A metallic cell 2 nm long is to be brought to self-consistency by linear mixing: after each diagonalization, a fraction $\alpha$ of the difference between output and input density is added to the input. How large may $\alpha$ be? Two energy errors, read at the same cell length in panel (b), are enough to set it. $E_{HF}$ is the Harris-Foulkes energy, built on the input density; $E_{KS}[n_{out}]$ is the Kohn-Sham functional evaluated with the output density.

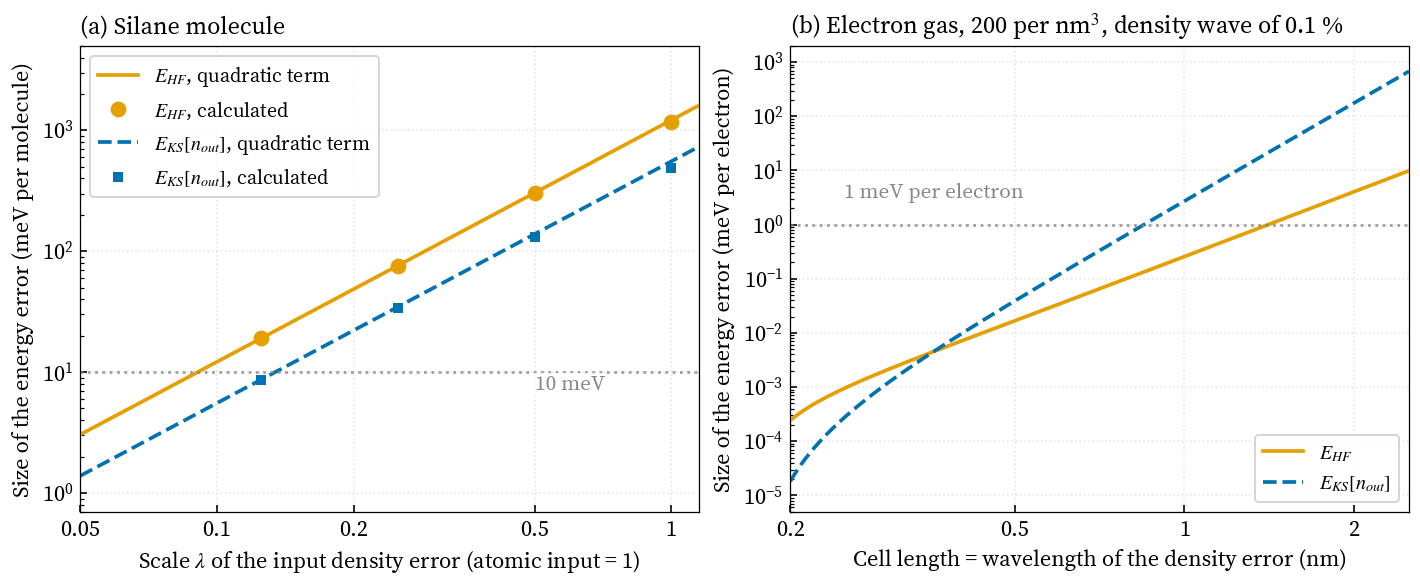

Panel (b) is a second-order calculation for a uniform electron gas with local exchange and no correlation. Read on the vertical grid lines, each error is good to perhaps 15%:

| Cell length (nm) | $E_{HF}$ error (meV per electron) | $E_{KS}[n_{out}]$ error (meV per electron) | Ratio $r$, blue/orange | Ceiling $2/(1+r)$ |
|---:|---:|---:|---:|---:|
| 0.5 | 0.017 | 0.04 | 2.4 | 0.6 |
| 1 | 0.26 | 2.7 | 10 | 0.18 |
| 2 | 4 | 180 | 45 | 0.04 |

The fourth column is more than a comparison of accuracy. If the input is wrong by a wave $\delta$, the output is wrong by $-r\delta$: the electrons overscreen the error. With $K$ the interaction kernel at that wavelength, the two energy errors are proportional to $-K(1+r)\delta^2$ and $+Kr(1+r)\delta^2$, with the same prefactor. Their sizes therefore have the ratio $r$, and the vertical gap between the curves measures charge sloshing.

One mixing step multiplies the density error by $1-\alpha(1+r)$. It shrinks only if $\alpha<2/(1+r)$, which gives the last column. Follow the curves left to their crossing: there $r=1$ and the ceiling reaches $\alpha=1$. The cell length below that point is the limit for iterating without damping.

The amplitude of the wave doesn't matter. Panel (a), an LDA calculation for silane started from atomic densities, shows why: its two lines are parallel because both errors are quadratic at leading order, so reducing the density error leaves their ratio unchanged. Silane's density error is not a single wave, however, so its ratio should not be turned into a mixing fraction.

**Setting for the 2 nm cell:** take $\alpha=0.03$, which leaves room for the reading error. The longest wave is then multiplied by $1-0.03\times46=-0.38$ per step and dies quickly. A short wave with negligible $r$ keeps 97% of its amplitude, and needs about 76 steps to fall tenfold. The fraction that restrains the long wave starves the short ones, so at this length a wavelength-dependent mixing (Kerker's scheme, for instance) is the better choice. For a real metal, whose response differs from that of the uniform gas, use 0.03 as a starting value.